Dear colleague,

I model your free-running InGaAs/InP SPAD by a dead time τ that follows every registered count; here τ is the hold-off of 10 µs. Primary events are the photon and dark triggers that a continuously armed detector would deliver. They form a Poisson process of constant rate n. Let N be the number of counts registered in a window of length T, m the mean registered rate, and F the limit of (variance of N)/(mean of N) as T → ∞.

Two rules for the dead time have to be kept apart.

Non-paralysable: a primary event during the dead time leaves no trace. This is the rule for a hold-off of fixed length during which no avalanche can start. Then

   m = n/(1 + nτ),   F = (1 − mτ)².

Paralysable: every primary event, registered or not, restarts the dead time. Then

   m = n exp(−nτ),   F = 1 − 2mτ,   largest m = 1/(eτ), reached at n = 1/τ.

Here are two derivations, the first from the intervals between counts, the second from pairs of counts.

FIRST ROUTE: INTERVALS BETWEEN COUNTS

Let I be the time from one registered count to the next, with mean μ and variance σ². If successive intervals are independent and identically distributed with finite variance, the renewal theorems for the mean and the variance give, as T → ∞,

   (mean of N)/T → 1/μ,   (variance of N)/T → σ²/μ³.

Hence m = 1/μ and F = σ²/μ².

Non-paralysable case. After a count the detector is blocked for τ. The Poisson process has no memory, so the further wait X for a primary event is exponential, with mean 1/n and variance 1/n². From I = τ + X,

   μ = τ + 1/n = (1 + nτ)/n,   σ² = 1/n².

Therefore m = n/(1 + nτ) and F = 1/(1 + nτ)². Since 1 − mτ = 1/(1 + nτ), this is F = (1 − mτ)².

Paralysable case. A primary event is registered if the gap since the previous primary event exceeds τ. Starting from a registered count, we therefore pass through some number k = 0, 1, 2, … of gaps shorter than τ and then one longer gap. The gaps x are independent with density n exp(−nx). Weight each gap with exp(−sx), where s > 0, and integrate over the long and the short gaps separately:

   A(s) = ∫ from τ to ∞ of n exp[−(n+s)x] dx = n exp[−(n+s)τ]/(n+s),
   B(s) = ∫ from 0 to τ of n exp[−(n+s)x] dx = n (1 − exp[−(n+s)τ])/(n+s).

The Laplace transform L(s) of the interval density is the sum over k of A Bᵏ, a geometric series:

   L(s) = A/(1 − B) = n exp[−(n+s)τ] / (s + n exp[−(n+s)τ]).

With the abbreviation r = n exp(−nτ), the reciprocal is

   1/L(s) = 1 + (s/r) exp(sτ) = 1 + s/r + s²τ/r + …

Inverting the series gives

   L(s) = 1 − s/r + s²(1/r² − τ/r) + …

By definition L(s) = 1 − μs + (mean of I²) s²/2 − …, so

   μ = 1/r,   mean of I² = 2/r² − 2τ/r,   σ² = 1/r² − 2τ/r.

Thus m = r = n exp(−nτ) and F = σ²/μ² = 1 − 2mτ.

The derivative dm/dn = (1 − nτ) exp(−nτ) is positive below n = 1/τ and negative above it. The maximum is therefore m = 1/(eτ), where F = 1 − 2/e.

SECOND ROUTE: PAIRS OF COUNTS

Now take a stationary record. Let h(t) be the rate of registered counts at a delay t after a given registered count, whether or not others lie between. Divide the window into cells so short that each holds at most one count. In the mean of N², each cell paired with itself contributes mT in total, and pairs of different cells contribute twice the integral of (T − t) m h(t) over t from 0 to T. Subtracting (mT)², which is twice the integral of (T − t) m², leaves

   variance of N = mT + 2m ∫ from 0 to T of (T − t) g(t) dt,   g(t) = h(t) − m.

If |g| has a finite integral, division by mT and T → ∞ give

   F = 1 + 2 ∫ from 0 to ∞ of g(t) dt.

Paralysable case. A primary event is registered if the preceding stretch of length τ is empty, which has probability exp(−nτ). Hence m = n exp(−nτ). After a registered count at time 0, no other can follow before τ, so h = 0 there. For t > τ, the stretch from t − τ to t that must be empty does not overlap the stretch before time 0 that decided the first count. Poisson events in disjoint stretches are independent, so h(t) = m. Thus g = −m for 0 < t < τ and g = 0 afterwards, and F = 1 − 2mτ. For any window T ≥ τ, the same g gives

   variance of N = mT − m²τ(2T − τ).

The maximum of m follows from dm/dn as before.

Non-paralysable case. The detector is dead at time t if a registered count lies between t − τ and t. At most one can lie there, so the probability of being dead equals the mean number of counts in that stretch, mτ. Primary events do not depend on the past, which gives

   m = n(1 − mτ),   that is   m = n/(1 + nτ).

Apply the same balance after a registered count at time 0. For t > τ,

   h(t) = n [1 − ∫ from t−τ to t of h(u) du].

Subtracting the balance for m,

   g(t) = −n ∫ from t−τ to t of g(u) du   for t > τ,   g(t) = −m   for 0 < t < τ.

This is a Volterra equation on t > τ whose kernel equals n for delays up to τ and zero beyond. The known values of g before τ enter as a bounded source that vanishes after 2τ. By the Paley–Wiener theorem for such equations, |g| has a finite integral if 1 + n(1 − exp(−sτ))/s has no zero with Re s ≥ 0. At s = 0 this expression is 1 + nτ, not zero. Elsewhere a zero would require s + n = n exp(−sτ), but for Re s ≥ 0 and s ≠ 0 the left side has modulus above n and the right side at most n. The condition holds.

Let G be the integral of g from τ to ∞, and integrate the equation for g over t > τ. A point u between 0 and τ lies in the moving stretch for a duration u; a point u > τ lies in it for a duration τ. So

   G = −n [−mτ²/2 + τG],   hence   G = nmτ²/[2(1 + nτ)] = m²τ²/2.

The part of g before τ contributes −mτ. Altogether

   F = 1 + 2(−mτ + m²τ²/2) = (1 − mτ)².

NUMBERS FOR YOUR HOLD-OFF

Take an assumed primary rate n = 50000 s⁻¹ and a window of 1 s, with the long-time F.

Non-paralysable: m = 3.33 × 10⁴ s⁻¹, F = 0.444, standard deviation of N = 122.
Paralysable: m = 3.03 × 10⁴ s⁻¹, F = 0.393, standard deviation of N = 109.

The paralysable rate peaks at 3.68 × 10⁴ s⁻¹, where F = 0.264.

The plot below shows the long-time F against the primary rate n for both rules, with τ held at 10 µs. The non-paralysable F falls steadily as n grows, whereas the paralysable F has its minimum at n = 1/τ and then climbs back towards 1.

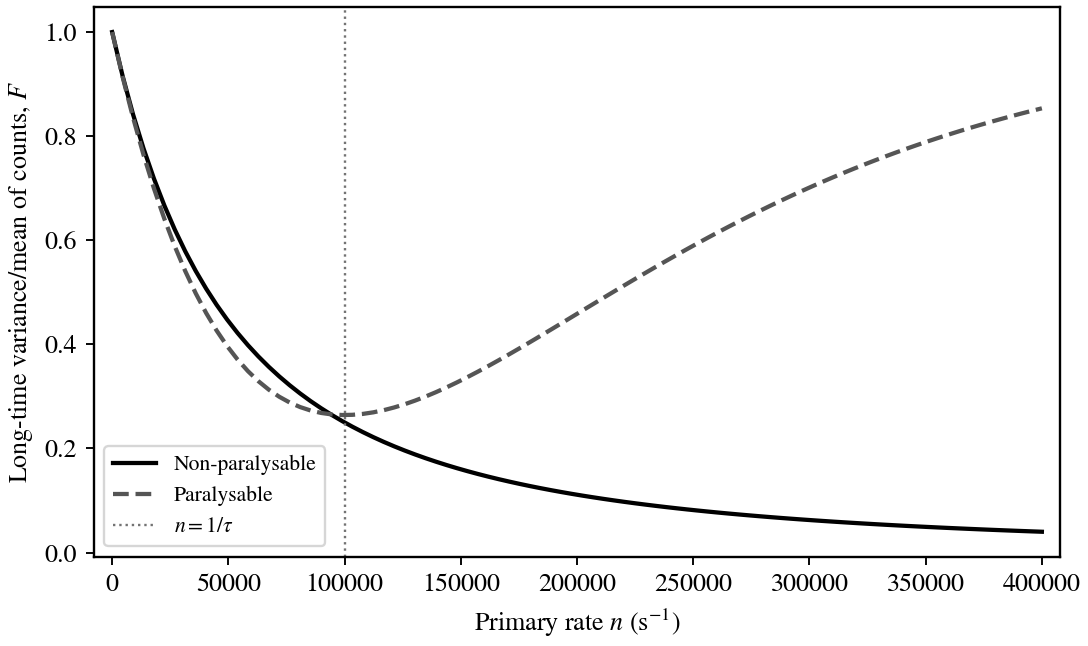

For the non-paralysable rule, the corrected primary rate is n = N/(T − Nτ). With τ known, linear error propagation multiplies dn/dN = T/(T − Nτ)² by the standard deviation √N (1 − Nτ/T). The result is n/√N: the relative uncertainty of the corrected rate is 1/√N, although N itself fluctuates less than a Poisson count.

WHAT EACH ROUTE ASSUMES

Both routes assume Poisson primary events of constant rate, a fixed τ, full sensitivity as soon as the dead time ends, and no afterpulses.

The first route also needs independent, identically distributed intervals with finite variance. Both rules supply them, because each registered count starts a fresh sequence of exponential waits. It takes the two renewal theorems as given, and its F belongs to the limit T → ∞.

The second route needs a stationary record and a g whose modulus has a finite integral. It uses neither the interval distribution nor the renewal theorems. Its inputs are the independence of primary events from the past and the fact that events within the last τ decide whether the detector is dead. For the non-paralysable rule it takes the Paley–Wiener theorem as given; for the paralysable rule it also yields the variance at finite T ≥ τ.

With best wishes,
your theorist